Free congruent sublimation of InAs and its upper temperature

A heated InAs wafer facing vacuum loses indium as atoms and arsenic as As₂ molecules. The six problems below find the indium pressure at which both elements leave in equal atomic amounts, and the temperature above which this balance gives way to indium-rich droplets.

Conventions and premises
• k is the Boltzmann constant, T the absolute temperature, m_In the mass of an indium atom and m_As2 the mass of an As₂ molecule.
• The vapour is ideal and consists of In and As₂. No beam reaches the wafer, and no emitted molecule returns.
• A "pressure" of a surface in vacuum means the pressure of the vapour that would be in equilibrium with that surface. The chamber itself holds no such pressure.
• Evaporation coefficients are 1, for the solid and for the liquid.
• The composition range of solid InAs is so narrow that its Gibbs energy per In–As pair, g_s, depends on T alone.
• The competing condensed phase is the indium-rich liquid.

PROBLEM 1. From pressure to loss rate

A surface has the equilibrium pressure p of a species with molecular mass m. How many molecules of this species leave unit area per unit time in vacuum?

Solution

Start with the surface in equilibrium with its vapour, of number density n. The velocity component v towards the surface has the Maxwell distribution

f(v) = √(m/(2πkT)) exp(−mv²/(2kT)).

The arrival rate per area is

J = n ∫₀^∞ v f(v) dv = n √(kT/(2πm)).

With n = p/(kT) this becomes

J = p / √(2πmkT).   (1)

A unit coefficient means that every arriving molecule condenses. In equilibrium the surface must emit at the same rate, so (1) is also the emission rate. Now take the vapour away and keep the surface at the same temperature and composition. Emission is a property of the surface, so it continues at the rate (1), which is the loss rate in vacuum.

At equal pressures the lighter species leaves faster. For m_In = 114.818 amu and m_As2 = 2 × 74.922 amu, the ratio of the indium rate to the As₂ rate at equal pressures is √(m_As2/m_In) = 1.14.

PROBLEM 2. The congruent pressure

(a) Show that the two pressures of the solid are tied by p_In p_As2^(1/2) = K(T).
(b) Find the indium pressure p_con at which the solid loses equal numbers of In and As atoms in vacuum.
(c) Compare it with the pressure in a closed vessel whose vapour has the composition of the solid.

Solution

(a) Equilibrium for InAs(s) ⇌ In(g) + ½ As₂(g) requires

μ_In + ½ μ_As2 = g_s.

For an ideal gas, μ_i = μ_i°(T) + kT ln(p_i/p°), with p° the standard pressure. Inserting both gives

p_In p_As2^(1/2) = (p°)^(3/2) exp[(g_s − μ_In° − ½ μ_As2°)/(kT)] = K(T).   (2)

K depends on temperature alone and has the dimension of pressure to the power 3/2.

(b) Each As₂ molecule carries two atoms, so equal atomic loss means J_In = 2 J_As2. By (1),

p_In/√m_In = 2 p_As2/√m_As2,

p_As2 = ½ √(m_As2/m_In) p_In.   (3)

Square (2) and insert (3):

K² = p_In² p_As2 = ½ √(m_As2/m_In) p_In³.

Solving for the indium pressure gives

p_con = [2 √(m_In/m_As2)]^(1/3) K^(2/3).   (4)

For the masses above, the bracket to the power 1/3 is 1.21.

(c) In the closed vessel the numbers of molecules count, not their speeds. Equal atom numbers mean p_In = 2 p_As2, and (2) then gives p_In = 2^(1/3) K^(2/3). The free value is smaller by the factor (m_In/m_As2)^(1/6) = 0.957. The difference comes from the masses alone: As₂ is heavier than In and needs a larger share of the pressure to carry away its share of the atoms.

PROBLEM 3. What happens off balance

Let the solid surface have the indium pressure p_In = s p_con at fixed temperature.
(a) Find the ratio of arsenic atoms to indium atoms lost.
(b) Show that the surface moves towards s = 1 as long as no second phase forms.
(c) Show that s = 1 gives the smallest total number of molecules lost per time.

Solution

(a) From (2), p_As2 = K²/p_In². The atomic loss ratio is therefore

2J_As2/J_In = 2 √(m_In/m_As2) K²/p_In³.

By (4), the numerator 2 √(m_In/m_As2) K² equals p_con³. Hence

2J_As2/J_In = (p_con/p_In)³ = 1/s³.   (5)

(b) For s < 1 the surface loses more arsenic than indium and becomes richer in indium. Thermodynamic stability requires that the chemical potential of indium rises with its content, so p_In rises and s grows. For s > 1 both steps reverse. The state s = 1 is thus approached from either side.

(c) Let J_con be the indium loss rate at s = 1. Then J_In = s J_con, and (5) gives J_As2 = J_con/(2s²). The total is

J_In + J_As2 = J_con [s + 1/(2s²)].

Its derivative with respect to s is J_con (1 − 1/s³), which vanishes at s = 1. The second derivative, 3J_con/s⁴, is positive. The minimum is (3/2) J_con.

PROBLEM 4. Indium pressure over the liquidus

An indium-rich liquid with arsenic atom fraction x < ½ coexists with solid InAs. Treat the liquid as an ideal solution. The solid melts at T_m into a liquid with x = ½, and the melting enthalpy H_m per In–As pair is independent of temperature. Find x(T) and the indium pressure p_liq(T) for T < T_m.

Solution

In the ideal liquid

μ_In = μ_In,l + kT ln(1 − x),   μ_As = μ_As,l + kT ln x,

where μ_In,l and μ_As,l belong to the pure liquids. Coexistence with the solid requires μ_In + μ_As = g_s, so

μ_In,l + μ_As,l + kT ln[x(1 − x)] = g_s.

A liquid with x = ½ has the Gibbs energy per pair

g_half = μ_In,l + μ_As,l + kT ln(1/4).

Subtracting the second equation from the first gives

kT ln[4x(1 − x)] = g_s − g_half.

The right side is minus the Gibbs energy of melting. With constant H_m the melting entropy is H_m/T_m, and

g_half − g_s = H_m (1 − T/T_m).

Define y = exp[−(H_m/k)(1/T − 1/T_m)]. Then 4x(1 − x) = y, and the root below ½ is

x = ½ [1 − √(1 − y)].   (6)

Since y grows with T, so does x, up to ½ at T_m.

The vapour over the liquid has the same μ_In as the liquid. If p_pure(T) is the indium pressure over pure liquid indium, then

p_liq = (1 − x) p_pure.   (7)

PROBLEM 5. The upper temperature

(a) Show that the solid is unstable against the indium-rich liquid when p_In > p_liq.
(b) Deduce where congruent loss ends, and what the wafer does above that temperature.
(c) Write K = P_K^(3/2) exp(−E_K/(kT)) and p_pure = P_In exp(−E_In/(kT)), with constant prefactors and energies and with 2E_K/3 > E_In. Show that at most one such temperature exists below T_m, and bound it from above.

Solution

(a) Let the surface have μ_In higher by δ = kT ln(p_In/p_liq) than at coexistence. The sum μ_In + μ_As stays at g_s, so μ_As is lower by δ. Take atoms from this surface and form liquid of the coexistence composition x. The Gibbs energy released per atom is

(1 − x)δ − xδ = (1 − 2x) δ.   (8)

This is positive for δ > 0, since x < ½. Liquid can then form with a gain in Gibbs energy.

(b) Consider a surface that starts with p_In below both p_con and p_liq. By Problem 3 its indium pressure rises towards p_con.

If p_con < p_liq, it reaches p_con before the liquid becomes favourable. The solid then sublimes congruently.

If p_con > p_liq, it reaches p_liq first. Once liquid has formed and coexists with the solid, the pressure is held at p_liq, and by (5) the atomic loss ratio is (p_con/p_liq)³ > 1. Arsenic leaves faster than indium, and the liquid grows.

The limit T* is therefore set by

p_con(T*) = p_liq(T*).   (9)

The growth rate of the liquid follows from counting atoms. Let the solid give up S pairs per area and time, and let the liquid gain N atoms. With J_As = 2J_As2, the balances are S = J_In + N(1 − x) for indium and S = J_As + Nx for arsenic. Subtracting them gives

N = (J_As − J_In)/(1 − 2x) = J_In [(p_con/p_liq)³ − 1]/(1 − 2x).   (10)

Below T* this N is negative: droplets already present shrink.

(c) Let G = [2 √(m_In/m_As2)]^(1/3) and r = p_con/p_liq. By (4) and (7),

ln r = ln(G P_K/P_In) − (2E_K/3 − E_In)/(kT) − ln(1 − x).   (11)

The second term rises with T because 2E_K/3 > E_In. The last term rises because x does. So ln r rises strictly and has at most one zero. It tends to −∞ for T → 0, so a zero below T_m exists if r(T_m) > 1.

Setting x = 0 in (11), which replaces the liquidus by pure liquid indium, gives the closed form

T₀ = (2E_K/3 − E_In) / [k ln(G P_K/P_In)].   (12)

If T₀ lies between 0 and T_m, then ln r(T₀) = −ln(1 − x) > 0. The true zero lies lower, so T* < T₀.

PROBLEM 6. InAs with As₂ vapour

Apply the chain to a model arsenide with the atomic masses of indium and arsenic. Its thermochemical parameters are assumed:
• P_K = 10¹² Pa and E_K = 4.0 eV for the solid,
• P_In = 10¹⁰ Pa and E_In = 2.4 eV for pure liquid indium,
• H_m = 0.8 eV per pair and T_m = 1200 K for melting.

One layer is assumed to hold 5 × 10¹⁴ indium atoms per cm², with as many arsenic atoms.

Find T*, the loss rate there, and the behaviour at 600 K and 750 K.

Solution

Step 1: check the conditions. The energy difference 2E_K/3 − E_In is 0.267 eV, which is positive. At the melting point r(T_m) = 18.3, which exceeds 1. One upper temperature exists.

Step 2: find the bound. Equation (12) gives T₀ = 645.8 K.

Step 3: include the liquidus. The zero of (11), with x from (6), is

T* = 645.7 K.

The arsenic fraction of the liquid there is x = 3.27 × 10⁻⁴. It lowers the limit by 0.044 K from T₀.

Step 4: find the pressures and the loss at T*. Equation (4) gives p_con = 1.86 × 10⁻⁹ Pa, and (3) gives p_As2 = 1.06 × 10⁻⁹ Pa. From (1), the indium loss rate is 1.80 × 10⁹ atoms per cm² and second. One layer of the solid sublimes in 2.78 × 10⁵ s.

Step 5: compare the two sides of the limit.

At 600 K:
p_con = 4.81 × 10⁻¹¹ Pa
p_liq = 6.93 × 10⁻¹¹ Pa
p_con/p_liq = 0.694

At 750 K:
p_con = 1.45 × 10⁻⁶ Pa
p_liq = 7.44 × 10⁻⁷ Pa
p_con/p_liq = 1.95

At the lower temperature p_con is below p_liq, and the solid sublimes congruently. At the higher one the order is reversed. A solid held at p_con there would release 43.0 meV per atom on forming liquid, by (8).

Step 5 is extended here to a continuous range of temperatures: the plot shows p_con/p_liq against T, with E_K = 4.0 eV, E_In = 2.4 eV and the other assumed parameters of the model held fixed. The ratio rises steadily and crosses 1 at T* = 645.7 K. To the left of the crossing the solid sublimes congruently, and to the right the indium-rich liquid can form.

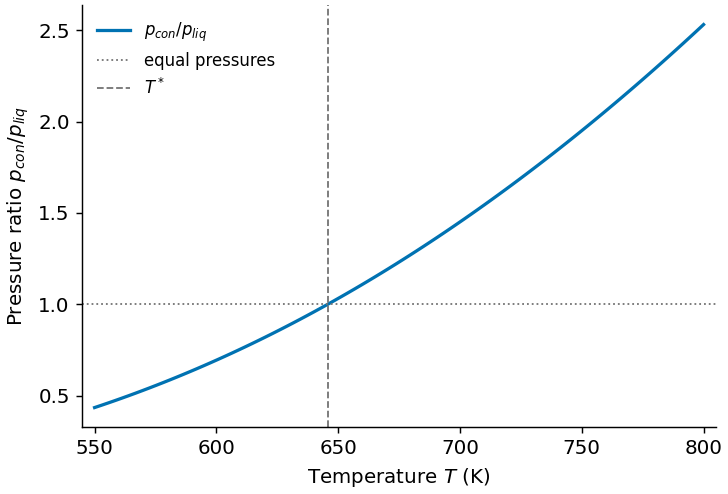

Step 6: find the droplet growth. With liquid present at 750 K, the wafer loses 7.42 arsenic atoms per indium atom. Equation (10) gives the time in which the liquid gains as many atoms as one layer has indium atoms: 116 s. At 600 K the liquid shrinks, but losing the same number of atoms takes 1.08 × 10⁷ s. In this model, cooling below T* stops the growth of the droplets far faster than it removes them.

Step 7: find the sensitivity to the input. T₀ in (12) is proportional to a difference of two energies. Raising E_K by δE at fixed prefactors shifts it by

δT₀ = 2δE / [3k ln(G P_K/P_In)].

For δE = 0.01 eV the shift is 16.1 K. The value of T* above belongs to the assumed parameters. For a real wafer, K(T) and p_liq(T) must be supplied, and (4) and (9) then give the limit under the premises listed at the top.